**Result and notation.** A p-channel transistor under constant negative gate stress loses hydrogen from Si–H bonds at the channel interface. Let $N(t)$ be the number of broken bonds per area, with $N(0)=0$, and $N_0$ the initial number of Si–H bonds per area. The comments below derive

$$N^3=2K_2\left(\frac{k_fN_0}{k_r}\right)^2\frac{\Gamma(2/3)}{\Gamma(7/6)}\,(D_2t)^{1/2},\qquad N\propto t^{1/6}. \tag{1}$$

The symbols are the bond-breaking rate constant $k_f$ (per time, with hole density and field held constant), the repassivation constant $k_r$ (volume per time), the H₂ diffusivity $D_2$, and the constant $K_2$ (a volume) in $[\mathrm{H_2}]=K_2[\mathrm H]^2$. Concentrations count particles per volume.

**Comment 1. What is being assumed?** There are five premises.

1. The interface reaction obeys $dN/dt=k_f(N_0-N)-k_rNH$, where $H(t)$ is the atomic hydrogen concentration at the interface.
2. Forward and reverse reactions nearly balance, and $N\ll N_0$.
3. At the interface, $2\mathrm H\rightleftharpoons\mathrm H_2$ is in local equilibrium.
4. H₂ diffuses and atomic H does not. The atomic H held at the interface is a small part of the released hydrogen.
5. The medium is a half-space $x>0$ with one constant $D_2$, free of H₂ at $t=0$. It stands for the dielectric and the gate together.

Premises 2 to 4 are applied from $t=0$ onward.

**Comment 2. Where does the interface condition come from?** Dividing the rate law by $k_r$ and rearranging gives

$$NH=\frac{k_fN_0}{k_r}\left[1-\frac{N}{N_0}-\frac{1}{k_fN_0}\frac{dN}{dt}\right].$$

Premise 2 says that both subtracted terms are small compared with 1. Dropping them leaves $NH=g$ with $g=k_fN_0/k_r$. The derivative is dropped from this balance, but $N$ still changes: its growth is set by how fast H₂ leaves. Writing $c(x,t)$ for the H₂ concentration, premise 3 now gives

$$c(0,t)=K_2H^2=\frac{K_2g^2}{N(t)^2}. \tag{2}$$

**Comment 3. Where does the factor 2 enter?** Each broken bond releases one H, and each H₂ molecule carries two. By premise 4, the H₂ flux into the medium is therefore

$$J(t)=\frac12\frac{dN}{dt},\qquad \int_0^\infty c\,dx=\int_0^tJ(s)\,ds=\frac{N(t)}2. \tag{3}$$

**Comment 4. How does a flux history fix the concentration?** Consider one molecule per area released at $x=0$ at time zero, in front of a reflecting wall. Its concentration after time $\tau$ is

$$G(x,\tau)=\frac{e^{-x^2/(4D_2\tau)}}{\sqrt{\pi D_2\tau}}.$$

This function satisfies $\partial_\tau G=D_2\,\partial_x^2G$, and its integral over $x>0$ is 1. The diffusion equation is linear, so the releases $J(s)\,ds$ add up:

$$c(x,t)=\int_0^tJ(s)\,G(x,t-s)\,ds.$$

The boundary flux needs a check, because $\partial_xG$ vanishes at $x=0$ for every $\tau>0$. At $x>0$ the flux kernel is $-D_2\,\partial_xG=xG/(2\tau)$, and its time integral is

$$\int_0^{\eta}\frac{x}{2\tau}G(x,\tau)\,d\tau=\operatorname{erfc}\frac{x}{\sqrt{4D_2\eta}}\;\longrightarrow\;1\qquad(x\to0)$$

for every fixed $\eta>0$. For $\tau>\eta$ the kernel itself tends uniformly to zero. Its whole weight thus gathers at $\tau=0$, and the flux at the wall is $J(t)$ wherever $J$ is continuous and its past integral is finite. Setting $x=0$ in the concentration gives

$$c(0,t)=\frac1{\sqrt{\pi D_2}}\int_0^t\frac{J(s)}{\sqrt{t-s}}\,ds. \tag{4}$$

**Comment 5. How is this turned into an equation for $N$ alone?** Replace $t$ by $s$ and $s$ by $u$ in (4), multiply by $(t-s)^{-1/2}$, integrate over $s$ from 0 to $t$, and exchange the order of integration. This is permitted since the integrand is nonnegative for $J\ge0$:

$$\int_0^t\frac{c(0,s)}{\sqrt{t-s}}\,ds=\frac1{\sqrt{\pi D_2}}\int_0^tJ(u)\left[\int_u^t\frac{ds}{\sqrt{(t-s)(s-u)}}\right]du.$$

With $s=u+(t-u)v$ the bracket becomes $\int_0^1dv/\sqrt{v(1-v)}$. The antiderivative is $\arcsin(2v-1)$, so the bracket equals $\pi$ for every $u$. The remaining integral of $J$ is $N/2$ by (3). Solving for $N$ and inserting (2) yields

$$N(t)=2\sqrt{\frac{D_2}{\pi}}\int_0^t\frac{c(0,s)}{\sqrt{t-s}}\,ds
=2K_2g^2\sqrt{\frac{D_2}{\pi}}\int_0^t\frac{ds}{N(s)^2\sqrt{t-s}}. \tag{5}$$

**Comment 6. Why one sixth?** Try $N=At^n$ with $A>0$ and $0<n<1/2$, so that the integral in (5) converges. With $s=tv$,

$$At^n=\frac{2K_2g^2}{A^2}\sqrt{\frac{D_2}{\pi}}\;t^{1/2-2n}\int_0^1v^{-2n}(1-v)^{-1/2}dv.$$

The two sides agree at all times if $n=1/2-2n$, hence $n=1/6$. The $1/2$ comes from diffusion. The $2n$ comes from the square in the H₂ equilibrium, combined with $H=g/N$.

**Comment 7. Where do the gamma functions come from?** At $n=1/6$ the integral is a beta function:

$$\int_0^1v^{-1/3}(1-v)^{-1/2}dv=\frac{\Gamma(2/3)\,\Gamma(1/2)}{\Gamma(7/6)}=\sqrt\pi\,\frac{\Gamma(2/3)}{\Gamma(7/6)}.$$

The factor $\sqrt\pi$ cancels the one in (5). Multiplying by $A^2$ gives

$$A^3=2K_2g^2\sqrt{D_2}\,\frac{\Gamma(2/3)}{\Gamma(7/6)}.$$

Since $N^3=A^3t^{1/2}$, this is (1).

**Comment 8. Does the answer return the right surface concentration?** The flux belonging to $At^{1/6}$ is $J=(A/12)t^{-5/6}$. It diverges at $t=0$, but its time integral is finite. Equation (4) gives

$$c(0,t)=\frac{A\,t^{-1/3}}{12\sqrt{\pi D_2}}\,\frac{\Gamma(1/6)\Gamma(1/2)}{\Gamma(2/3)}
=\frac{A\,t^{-1/3}}{2\sqrt{D_2}}\,\frac{\Gamma(7/6)}{\Gamma(2/3)},$$

where $\Gamma(7/6)=\Gamma(1/6)/6$ was used. Inserting $A^3$ turns the right side into $K_2g^2A^{-2}t^{-1/3}$, which is (2). The loop is closed.

**Comment 9. Could a solution of another shape exist?** Suppose $N_1$ and $N_2$ both satisfy (5) on $0\le t\le T$. Let both be continuous, vanish at $t=0$ and be positive afterwards, with $N_i^{-2}$ square integrable. The power law belongs to this class, because $N^{-4}\propto t^{-2/3}$ is integrable. Put

$$M=N_1-N_2,\qquad w=K_2g^2\left(N_1^{-2}-N_2^{-2}\right).$$

The larger $N$ has the smaller $N^{-2}$, so $wM<0$ wherever $N_1\ne N_2$. On the other hand, subtracting the two copies of (5) gives

$$M(t)=2\sqrt{\frac{D_2}{\pi}}\int_0^t\frac{w(s)}{\sqrt{t-s}}\,ds.$$

Now use $\tau^{-1/2}=\pi^{-1/2}\int_0^\infty\lambda^{-1/2}e^{-\lambda\tau}d\lambda$ and define $y_\lambda(t)=\int_0^te^{-\lambda(t-s)}w(s)\,ds$. Then $w=y_\lambda'+\lambda y_\lambda$ and $y_\lambda(0)=0$, so

$$\int_0^Tw\,y_\lambda\,dt=\tfrac12y_\lambda(T)^2+\lambda\int_0^Ty_\lambda^2\,dt\ge0.$$

Integrating over $\lambda$ with the positive weight $\lambda^{-1/2}$ shows that $\int_0^TwM\,dt\ge0$. Since also $wM\le0$, the integral is zero and $wM$ must vanish almost everywhere. Because $wM<0$ wherever $N_1\ne N_2$, this means $N_1=N_2$ almost everywhere, and by continuity throughout. The power law is therefore the one solution in this class.

**Comment 10. What does the gamma ratio mean physically?** Define an effective depth $\ell$ by $\int_0^\infty c\,dx=c(0,t)\,\ell$. Equations (2) and (3) give $\ell=N^3/(2K_2g^2)$, and (1) then gives

$$\ell=\frac{\Gamma(2/3)}{\Gamma(7/6)}\sqrt{D_2t}.$$

The ratio, 1.460, converts the diffusion length $\sqrt{D_2t}$ into the depth of a uniform layer that has the surface concentration and holds all the H₂.

**Comment 11. A numerical illustration.** Take a model SiON pMOSFET at 125 °C, stressed for 1000 s and read without delay. The reading belongs to the stress time itself, so no recovery interval enters. All material and rate parameters here are assumed values for the model at this temperature:

| Assumed parameter | Value |
|---|---|
| $N_0$ | 5 × 10¹² cm⁻² |
| $k_f$ | 1 s⁻¹ |
| $k_r$ | 5 × 10⁻¹² cm³ s⁻¹ |
| $K_2$ | 10⁻¹⁰ cm³ |
| $D_2$ | 10⁻¹⁴ cm² s⁻¹ |
| dielectric thickness $d$ | 2 nm |
| relative permittivity $\kappa$ | 5 |
| thickness $\delta$ of the layer holding atomic H | 1 nm |

First, $g=k_fN_0/k_r$ is 1.00 × 10²⁴ cm⁻⁵, and $\sqrt{D_2t}$ is 31.6 nm. Equation (1) then gives

$N$ = 9.74 × 10¹⁰ cm⁻².

Premise 2 and the small atomic-hydrogen stock of premise 4 can be checked at the reading time:

- The broken fraction $N/N_0$ is 0.0195.
- The dropped rate term $(dN/dt)/(k_fN_0)=N/(6tk_fN_0)$ is 3.25 × 10⁻⁶.
- The atomic hydrogen stock relative to the released hydrogen, $H\delta/N=g\delta/N^2$, is 1.05 × 10⁻⁵.

All three are below $1/20$. The rate term scales as $t^{-5/6}$, and in this solution it would reach 1 at 2.59 × 10⁻⁴ s; balance of the two reactions thus requires times much longer than that.

Stress time $t$ is varied in the plot of these three ratios, computed from (1) with all other parameters fixed at the values in the table. The rate term falls below 1/20 at 0.0094 s, while the broken fraction rises above it at 2.9 × 10⁵ s. Between these times all three ratios are below 1/20; the atomic hydrogen stock stays below this level over the whole range shown.

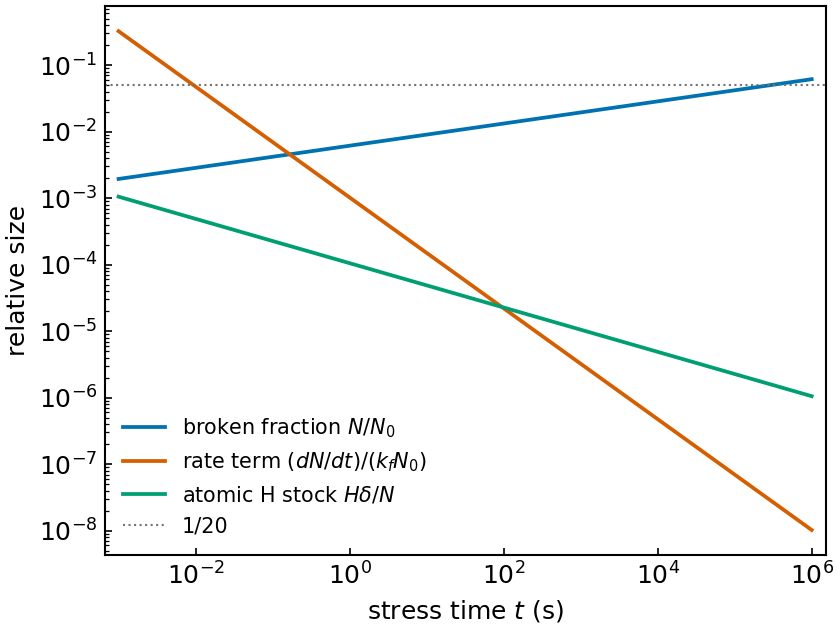

The effective depth $\ell$ is 46.2 nm, which exceeds the dielectric thickness. The half-space of premise 5 must therefore include the gate.

Assume further that each broken bond holds one positive elementary charge $e$ at the interface during the reading. The capacitance per area is $\kappa\varepsilon_0/d$, so the threshold voltage shifts in the negative direction by

$$|\Delta V_T|=\frac{eNd}{\kappa\varepsilon_0},$$

which is 7.05 mV. Under the same premises, ten times the stress time multiplies this shift by $10^{1/6}$, or 1.47, and doubling the shift takes $2^6$, or 64, times the stress time.